\section*{Premises and conventions}

A polar crystal screens the Coulomb interaction twice, through its electrons and through its lattice. The lattice part enters the screened interaction $W$ as a pole at the energy $\Omega$ of the longitudinal polar mode. The aim is the shift that this pole gives to the band edges and to the gap.

All frequency variables are written as energies, so $\Omega$ is an energy. The elementary charge is $e>0$, the vacuum permittivity is $\varepsilon_0$, and the relative permittivities are $\varepsilon_\infty$ (clamped ions) and $\varepsilon_{\mathrm{st}}$ (static). Green's functions are time-ordered, and $\eta\to0^+$. The premises are:

\begin{enumerate}
\item The temperature is zero. The conduction band is empty and the valence band is full, with
\begin{equation}
\epsilon^{c}_{k}=E_c+\frac{\hbar^2k^2}{2m_e},\qquad
\epsilon^{v}_{k}=E_v-\frac{\hbar^2k^2}{2m_h}
\label{bands}
\end{equation}
for all wavevectors that enter the integrals.
\item The mode couples states within one band with overlap one, and does not couple the two bands.
\item The mode has no dispersion, and the interaction is
\begin{equation}
W(q,E)=v(q)\left[\frac1{\varepsilon_\infty}+\frac{s\,\Omega^2}{E^2-\Omega^2+i\eta}\right],\qquad v(q)=\frac{e^2}{\varepsilon_0q^2}.
\label{W}
\end{equation}
\item The self-energy of the first term in \eqref{W} is already contained in the bands \eqref{bands}. The second term, $W_p$, is treated in one-shot $GW$ with the Green's function $G_0$ of these bands.
\end{enumerate}

\paragraph{Predict.} What fixes the strength $s$?

At $E=0$ the bracket in \eqref{W} must equal $1/\varepsilon_{\mathrm{st}}$, while the pole term equals $-s$. Hence
\begin{equation}
s=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_{\mathrm{st}}}.
\label{s}
\end{equation}

\section*{Step 1: the energy integral}

The self-energy due to the mode is
\begin{equation}
\Sigma(k,E)=\frac{i}{2\pi}\int_{-\infty}^{\infty}\!dE'\int\!\frac{d^3q}{(2\pi)^3}\,
G_0(\mathbf k+\mathbf q,E+E')\,W_p(q,E').
\label{GW}
\end{equation}
Partial fractions separate the two poles of $W_p$:
\begin{equation}
W_p(q,E')=\frac{s\Omega}{2}v(q)\left[\frac1{E'-\Omega+i\eta}-\frac1{E'+\Omega-i\eta}\right].
\label{pf}
\end{equation}
For an empty band, $G_0(\mathbf p,E)=1/(E-\epsilon^c_p+i\eta)$.

\paragraph{Predict.} Which pole of $W_p$ is picked up if the contour is closed in the upper half plane?

The pole of $G_0$ lies at $E'=\epsilon^c_{\mathbf k+\mathbf q}-E-i\eta$, below the real axis, and so does $E'=\Omega-i\eta$. The pole at $E'=-\Omega+i\eta$ is therefore the one enclosed. The integrand falls as $|E'|^{-3}$, so the arc contributes nothing. The residue carries the minus sign of \eqref{pf}, and $(i/2\pi)(2\pi i)=-1$, which gives
\begin{equation}
\Sigma_c(k,E)=\frac{s\Omega}{2}\int\!\frac{d^3q}{(2\pi)^3}\,
\frac{v(q)}{E-\epsilon^c_{\mathbf k+\mathbf q}-\Omega+i\eta}.
\label{Sc}
\end{equation}
The denominator is the energy of the electron minus that of an intermediate state with one quantum of the mode.

For a full band, $G_0(\mathbf p,E)=1/(E-\epsilon^v_p-i\eta)$ has its pole above the axis. Closing the contour below encloses $E'=\Omega-i\eta$ clockwise. Now $(i/2\pi)(-2\pi i)=+1$, and
\begin{equation}
\Sigma_v(k,E)=\frac{s\Omega}{2}\int\!\frac{d^3q}{(2\pi)^3}\,
\frac{v(q)}{E-\epsilon^v_{\mathbf k+\mathbf q}+\Omega-i\eta}.
\label{Sv}
\end{equation}

\section*{Step 2: the wavevector integral on shell}

On-shell evaluation means that $E$ is set to the uncorrected band energy. Take the conduction band, write $m$ for $m_e$, and define
\begin{equation}
\kappa=\frac{\sqrt{2m\Omega}}{\hbar},\qquad x=\frac{k}{\kappa},\qquad y=\frac{q}{\kappa}.
\label{scale}
\end{equation}
With $\mu$ the cosine of the angle between $\mathbf k$ and $\mathbf q$,
\begin{equation}
\epsilon^c_{\mathbf k+\mathbf q}-\epsilon^c_k+\Omega=\Omega\,(1+y^2+2xy\mu).
\label{den}
\end{equation}
For $0\le x<1$ this is positive, so $\eta$ may be dropped.

\paragraph{Predict.} The Coulomb interaction diverges as $q^{-2}$. Does the integral diverge at small $q$?

It does not, because the volume element supplies $q^2$: $d^3q/q^2=2\pi\kappa\,dy\,d\mu$ after the azimuthal integration. Equation \eqref{Sc} becomes
\begin{equation}
\Sigma_c(k,\epsilon^c_k)=-\frac{s e^2\kappa}{8\pi^2\varepsilon_0}\,J(x),\qquad
J(x)=\int_0^\infty\!dy\int_{-1}^{1}\!\frac{d\mu}{1+y^2+2xy\mu}.
\label{J}
\end{equation}
The integrand is positive, so the order of integration may be exchanged. It is unchanged under $(y,\mu)\to(-y,-\mu)$, so $y$ may run over the whole axis with a factor $1/2$. Completing the square then gives
\begin{equation}
J(x)=\frac12\int_{-1}^{1}\!d\mu\int_{-\infty}^{\infty}\!\frac{dy}{(y+x\mu)^2+1-x^2\mu^2}
=\frac{\pi}{2}\int_{-1}^{1}\!\frac{d\mu}{\sqrt{1-x^2\mu^2}}
=\pi\,\frac{\arcsin x}{x}.
\label{Jres}
\end{equation}
At $x=0$ the last expression is understood as its limit, $\pi$.

Define the dimensionless coupling
\begin{equation}
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\,s\,\sqrt{\frac{m}{2\Omega}} .
\label{alpha}
\end{equation}
In Hartree atomic units this reads $\alpha=s\sqrt{m/(2\Omega)}$. Since $\kappa/\Omega=\sqrt{2m/\Omega}/\hbar$, the prefactor in \eqref{J} satisfies $se^2\kappa/(8\pi\varepsilon_0)=\alpha\Omega$. Therefore
\begin{equation}
\Sigma_c(k,\epsilon^c_k)=-\alpha\Omega\,\frac{\arcsin(k/\kappa)}{k/\kappa},\qquad k<\kappa,
\label{onshell}
\end{equation}
and the band edge moves by $-\alpha\Omega$.

\paragraph{Predict.} Which wavevectors build up this shift?

At $k=0$, restricting the integral to $q<q_c$ replaces $J(0)=\pi$ by $2\arctan(q_c/\kappa)$. The fraction collected is $(2/\pi)\arctan(q_c/\kappa)$. Half of the shift comes from $q<\kappa$ and half from larger $q$.

\section*{Step 3: mass and gap}

\paragraph{Predict.} Does the mode make the electron heavier or lighter?

For small $x$, $\arcsin x/x=1+x^2/6+O(x^4)$, and $\Omega x^2=\hbar^2k^2/(2m)$. Adding \eqref{onshell} to the band energy gives
\begin{equation}
E_c(k)=E_c-\alpha\Omega+\frac{\hbar^2k^2}{2m}\left(1-\frac{\alpha}{6}\right)+O(k^4),
\qquad m^*=\frac{m}{1-\alpha/6}.
\label{mass}
\end{equation}
For $0<\alpha<6$ the electron is heavier.

For the valence band, the on-shell denominator in \eqref{Sv} is
\begin{equation}
\epsilon^v_k-\epsilon^v_{\mathbf k+\mathbf q}+\Omega
=\frac{\hbar^2}{2m_h}\left(|\mathbf k+\mathbf q|^2-k^2\right)+\Omega .
\label{holeden}
\end{equation}
This is \eqref{den} with $m_h$ in place of $m_e$, but it now enters with a positive sign. The valence edge moves up by $\alpha_h\Omega$, and the hole mass becomes $m_h/(1-\alpha_h/6)$. With $\alpha_e$ and $\alpha_h$ denoting \eqref{alpha} for the two masses, the gap changes by
\begin{equation}
\Delta E_g=-(\alpha_e+\alpha_h)\,\Omega .
\label{gap}
\end{equation}

\section*{Step 4: what the on-shell choice means}

\paragraph{Predict.} If the self-energy is instead evaluated at the corrected energy, does the shift grow or shrink?

Put $k=0$ and $E=E_c-t\Omega$ with $t>0$ in \eqref{Sc}. The scaled denominator becomes $y^2+1+t$, and
\begin{equation}
\Sigma_c(0,E_c-t\Omega)=-\frac{\alpha\Omega}{\pi}\int_0^\infty\!\frac{2\,dy}{y^2+1+t}
=-\frac{\alpha\Omega}{\sqrt{1+t}} .
\label{off}
\end{equation}
The quasiparticle condition $-t\Omega=\Sigma_c(0,E_c-t\Omega)$ reads
\begin{equation}
t\sqrt{1+t}=\alpha,\qquad t=\alpha-\frac{\alpha^2}{2}+O(\alpha^3).
\label{dyson}
\end{equation}
The left side rises from zero without bound, so there is one positive root. It obeys $t<\alpha$, so the shift shrinks. The same equation with $\alpha_h$ holds at the valence edge by the sign reversal found above. The two evaluations agree to first order in $\alpha$ and differ from second order on. Equations \eqref{mass} and \eqref{gap} are the on-shell results.

\section*{Step 5: the same pole for the electrons}

Suppose now that the baseline is the Hartree--Fock band structure, whose exchange uses the bare $v$. Let its edges have the form \eqref{bands}, with Hartree--Fock masses, and let the electronic screening be a single dispersionless pole at $\Omega_{\mathrm{el}}$:
\begin{equation}
W(q,E)=v(q)\left[1+\frac{s_{\mathrm{el}}\,\Omega_{\mathrm{el}}^2}{E^2-\Omega_{\mathrm{el}}^2+i\eta}\right].
\label{Wel}
\end{equation}

\paragraph{Predict.} What is $s_{\mathrm{el}}$?

With the ions clamped, the static value must be $v/\varepsilon_\infty$, so $s_{\mathrm{el}}=1-1/\varepsilon_\infty$. The overlap premise is kept, and Steps 1 to 3 apply with $s\to s_{\mathrm{el}}$ and $\Omega\to\Omega_{\mathrm{el}}$. The electronic-polaron reduction of the Hartree--Fock gap is
\begin{equation}
E_g=E_g^{\mathrm{HF}}-\frac{e^2}{4\pi\varepsilon_0\hbar}\left(1-\frac1{\varepsilon_\infty}\right)
\sqrt{\frac{\Omega_{\mathrm{el}}}{2}}\left(\sqrt{m_e}+\sqrt{m_h}\right).
\label{HF}
\end{equation}
Half of each edge shift again comes from $q$ above the corresponding $\kappa$, which grows as $\sqrt{\Omega_{\mathrm{el}}}$. The parabolic bands and the dispersionless pole are thus premises about larger wavevectors here than for a polar mode with $\Omega<\Omega_{\mathrm{el}}$ and the same masses.

\section*{Numerical illustration: a model polar gate oxide}

Take a model gate oxide with one polar mode. All its parameters are assumed: $\varepsilon_\infty=$ 4, $\varepsilon_{\mathrm{st}}=$ 10, $\Omega=$ 80 meV, $m_e=$ 0.4 and $m_h=$ 0.8 free-electron masses, and a clamped-ion gap of 7 eV.

Equation \eqref{s} gives $s=$ 0.150. The length $1/\kappa$ is 1.09 nm for the electron and 0.772 nm for the hole.

\paragraph{Predict.} Which edge moves further?

At fixed $s$ and $\Omega$ the shift grows as $\sqrt m$, so the heavier hole moves further. Equation \eqref{alpha} gives $\alpha_e=$ 1.24 and $\alpha_h=$ 1.75. The conduction edge falls by 99.0 meV and the valence edge rises by 140 meV. By \eqref{gap} the gap closes by 239 meV, to 6.76 eV. The on-shell masses are 0.504 and 1.13 free-electron masses for the electron and the hole.

Solving \eqref{dyson} for both edges instead gives a gap reduction of 167 meV. The difference of 72.4 meV measures how much the choice of evaluation energy matters at these couplings. All these values belong to the model oxide.

The size of the band-edge shift in units of $\Omega$ is plotted against the coupling $\alpha$, both on shell and from \eqref{dyson}, with vertical lines at the two couplings of the model oxide. The curves merge at small $\alpha$ and separate as the coupling grows. At $\alpha_h$ the on-shell shift is 1.75 $\Omega$, while evaluation at the corrected energy gives 1.18 $\Omega$.

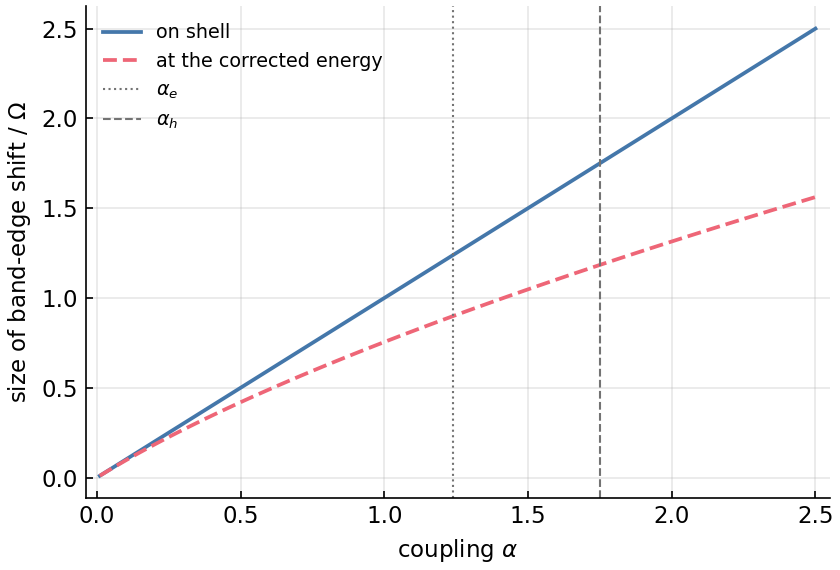

